\section*{Mounds without slope selection: what the roughness bound says}

\subsection*{Equation and conventions}

I want the roughness of a thick film in the Cu(111) setting. I treat it as an isotropic model film; its coefficients are assumed, and no measured property of copper enters. The height $h(x,y,t)$ is counted from the mean plane of the growing film, so the uniform deposition term is gone. The equation is
\begin{equation}
h_t=-\nu\,\nabla\!\cdot\!\left[\frac{\nabla h}{1+|\nabla h|^2/m_0^2}\right]-K\,\Delta^2 h ,
\qquad \nu,K,m_0>0 ,
\label{eq:pde}
\end{equation}
on a square patch with periodic edges. The first term is minus the divergence of an uphill current. That current vanishes at zero slope and at no other finite slope, so it selects no mound slope. The second term smooths the surface.

Angle brackets denote the average over the patch. The right side of \eqref{eq:pde} is a divergence, so $\langle h\rangle$ is constant, and I set it to zero. The roughness is $W=\langle h^2\rangle^{1/2}$. I take smooth initial data and assume that the smooth solution exists and is unique over the times considered.

The inputs are:
\begin{itemize}
\item assumed coefficients $\nu=0.5$ nm$^2$/s, $K=50$ nm$^4$/s and $m_0=0.1$;
\item a deposition rate of 0.1 nm/s and a final thickness of 1000 nm, hence a growth time $t_f=10000$ s;
\item a patch side of 100 nm and a constructed initial roughness $W(0)=0.3$ nm.
\end{itemize}

\subsection*{First attempt (wrong)}

\textbf{This attempt is wrong; its last step fails.} I multiply \eqref{eq:pde} by $h$, average, and integrate by parts. The periodic edges contribute nothing, and
\begin{equation}
\frac{d W^2}{dt}=2\nu\left\langle\frac{|\nabla h|^2}{1+|\nabla h|^2/m_0^2}\right\rangle-2K\langle(\Delta h)^2\rangle .
\label{eq:balance}
\end{equation}
The fraction lies below $m_0^2$ and the last term is not positive, so $dW^2/dt\le 2\nu m_0^2$. I integrate over time and write
\begin{equation}
W(t)=\sqrt{W(0)^2+2\nu m_0^2t}\qquad\text{(wrong)} .
\label{eq:wrong}
\end{equation}
I conclude that the film must roughen as $t^{1/2}$ at late times, and that at 1000 nm thickness its roughness is 10.0 nm.

\subsection*{The symptom}

I try \eqref{eq:wrong} on a perfectly flat start. The constant $h=0$ solves \eqref{eq:pde}, since both terms on the right vanish. Its roughness is zero at every time. Formula \eqref{eq:wrong} with $W(0)=0$ gives instead 10 nm at the final thickness. A formula that followed from \eqref{eq:pde} for every smooth start would have to return zero here.

A second sign is that $K$ has dropped out of \eqref{eq:wrong}. Stronger smoothing lowers the right side of \eqref{eq:balance} for any given surface that is not flat, yet the predicted roughness does not respond to it.

\subsection*{The faulty line}

The balance \eqref{eq:balance} is right, and so is the inequality after it. The fault is the equals sign in \eqref{eq:wrong}. Integration of $dW^2/dt\le2\nu m_0^2$ gives an upper bound on $W$, and I read it as the value of $W$.

Equality cannot even be reached at a later time. A smooth periodic surface has a finite greatest slope, so the average of the fraction in \eqref{eq:balance} is strictly below $m_0^2$. Hence $dW^2/dt<2\nu m_0^2$ at every instant, and \eqref{eq:wrong} fails for every smooth solution at every $t>0$.

\subsection*{Mended derivation}

\paragraph{The bound.} With the inequality kept, the integrated statement is
\begin{equation}
W(t)^2\le W(0)^2+2\nu m_0^2t .
\label{eq:bound}
\end{equation}
It limits the late-time exponent. Suppose $W\ge c\,t^{\beta}$ for all sufficiently late $t$, with $c>0$. Division of \eqref{eq:bound} by $t$ gives
\begin{equation}
c^2t^{2\beta-1}\le \frac{W(0)^2}{t}+2\nu m_0^2 .
\end{equation}
For $\beta>1/2$ the left side grows without limit while the right side stays bounded. So $\beta\le1/2$.

This restricts the envelope, not the logarithmic slope over a finite window. For a small cosine relief of wavenumber $q$, the linearised equation gives $W=W(0)e^{\sigma t}$ with $\sigma=\nu q^2-Kq^4$. At fixed $t$ the full solution approaches this law as the initial amplitude tends to zero. The slope is then $d\ln W/d\ln t=\sigma t$. For a wavelength of 100 nm it passes $1/2$ at 419 s, and \eqref{eq:bound} is still obeyed.

\paragraph{A ceiling from the smoothing term.} To see whether growth must continue, I keep the term that the attempt dropped. Let the initial relief repeat with length $\ell$ along both $x$ and $y$, where $\ell$ is the patch side or an integer fraction of it. The solution shifted by $\ell$ obeys the same equation with the same initial data, so by uniqueness the repeat persists. Every nonzero Fourier component then has wavenumber at least $q=2\pi/\ell$.

Write $S=\langle|\nabla h|^2\rangle$ and take $W>0$. I need three inequalities.
\begin{enumerate}
\item The function $g(s)=s/(1+s/m_0^2)$ has $g''(s)=-2m_0^4/(m_0^2+s)^3<0$. It is concave, and Jensen's inequality gives $\langle g(|\nabla h|^2)\rangle\le g(S)$.
\item Integration by parts gives $S=-\langle h\,\Delta h\rangle$, and the Cauchy--Schwarz inequality gives $S^2\le W^2\langle(\Delta h)^2\rangle$.
\item The Fourier sum gives $S\ge q^2W^2$.
\end{enumerate}
The first two turn \eqref{eq:balance} into the first line below. The bracket there falls as $S$ rises, so the third gives the second line:
\begin{align}
\frac{dW^2}{dt}&\le 2S\left[\frac{\nu}{1+S/m_0^2}-\frac{KS}{W^2}\right]\nonumber\\
&\le 2S\left[\frac{\nu}{1+q^2W^2/m_0^2}-Kq^2\right].
\label{eq:sharp}
\end{align}

\paragraph{Long repeat, $\nu>Kq^2$.} The last bracket vanishes at
\begin{equation}
W_*^2=\frac{m_0^2}{q^2}\left(\frac{\nu}{Kq^2}-1\right)
\label{eq:ceiling}
\end{equation}
and is negative above it. The roughness therefore decreases whenever it exceeds $W_*$, and
\begin{equation}
W(t)\le\max\{W(0),W_*\}\qquad\text{for all }t .
\end{equation}
On a fixed periodic patch, growth as $t^{1/2}$ without end is thus excluded, as is growth with any other positive exponent.

\paragraph{Short repeat, $\nu<Kq^2$.} The last bracket in \eqref{eq:sharp} is at most $\nu-Kq^2<0$. With $S\ge q^2W^2$ I get
\begin{equation}
W(t)\le W(0)\exp\!\left[-q^2(Kq^2-\nu)t\right].
\label{eq:decay}
\end{equation}
The relief smooths out although the uphill current acts on it throughout. The two cases meet at $\ell_c=2\pi\sqrt{K/\nu}$, which is 62.8 nm here. A patch of any size can carry such a start, since its side can be divided by an integer large enough to bring $\ell$ below $\ell_c$. So no patch size turns \eqref{eq:bound} into a proof of growth for every rough start.

\paragraph{What a growth proof would need.} A lower bound on the right side of \eqref{eq:balance} would do. If
\begin{equation}
\nu\left\langle\frac{|\nabla h|^2}{1+|\nabla h|^2/m_0^2}\right\rangle-K\langle(\Delta h)^2\rangle\ge c>0
\end{equation}
held over an interval starting at $t=0$, then $W(t)^2\ge W(0)^2+2ct$ would hold on it. Together with \eqref{eq:bound}, this would confine $W^2$ between two straight lines in $t$. Nothing in the derivation of \eqref{eq:bound} supplies such a $c$.

\subsection*{Size of the error for the thick film}

I compare the attempt with the proven limits at 1000 nm thickness. Both starts fit on the same patch and have $W(0)=0.3$ nm. One repeats with the full patch side, the other with half of it.

\begin{center}
\begin{tabular}{cccc}
\hline
$\ell$ (nm) & attempt (nm) & proven upper limit (nm) & least error (nm)\\
\hline
100 & 10.0 & 1.97 & 8.03\\
50 & 10.0 & $0.3\,e^{-45.7}$ & 10.0\\
\hline
\end{tabular}
\end{center}

For the long repeat, the attempt overstates the roughness by a factor of at least 5.08. It crosses the ceiling $W_*$ when
\begin{equation}
t_\times=\frac{W_*^2-W(0)^2}{2\nu m_0^2},
\end{equation}
which is 379 s, or 37.9 nm of deposited film. From there on, the ceiling alone refutes the predicted value. For the short repeat, even the direction of change is wrong: the attempt predicts roughening, and \eqref{eq:decay} proves smoothing.

The ceiling rises with the repeat length. Setting $W_*$ equal to the attempted value $W_a$ at $t_f$ gives a quadratic equation for $1/q^2$, whose positive root is
\begin{equation}
\frac{1}{q^2}=\frac{K}{2\nu}\left[1+\sqrt{1+\frac{4\nu W_a^2}{Km_0^2}}\,\right].
\end{equation}
This corresponds to $\ell=204$ nm. For longer repeats the ceiling lies above $W_a$ and gives no least error at this thickness. The strict inequality still rules out equality, and the growth law remains unproved.

Repeat length $\ell$ is varied upward from just above $\ell_c$ in the plot of the ceiling $W_*$, with $\nu=0.5$ nm$^2$/s, $K=50$ nm$^4$/s and $m_0=0.1$ held fixed; the horizontal line is the attempted value $W_a$ at 1000 nm thickness for $W(0)=0.3$ nm. The ceiling climbs from near zero and meets $W_a$ at $\ell=204$ nm. To the left of this crossing it lies below the attempted value and refutes it; to the right it does not.

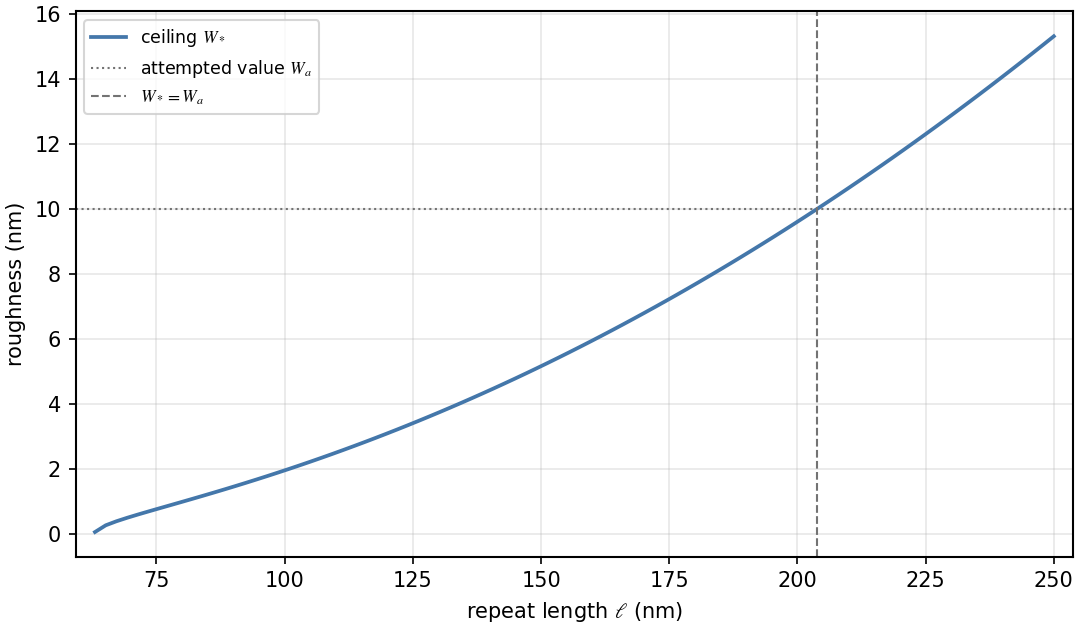

\subsection*{Reading a roughness record}

The bound can be used on data in one direction. Take a film that obeys \eqref{eq:pde} with unknown $\nu$ and $m_0$, and let $W_r$ be its roughness at time $t_f$. Then \eqref{eq:bound} gives
\begin{equation}
\nu m_0^2\ge\frac{W_r^2-W(0)^2}{2t_f} .
\end{equation}
For a constructed reading $W_r=1.5$ nm, with the same $W(0)$ and $t_f$, the right side is 0.0108 \AA$^2$/s. Formula \eqref{eq:wrong} would report this number as the value of $\nu m_0^2$; the derivation makes it a lower limit. The reading fixes neither a growth exponent nor the later course of $W$.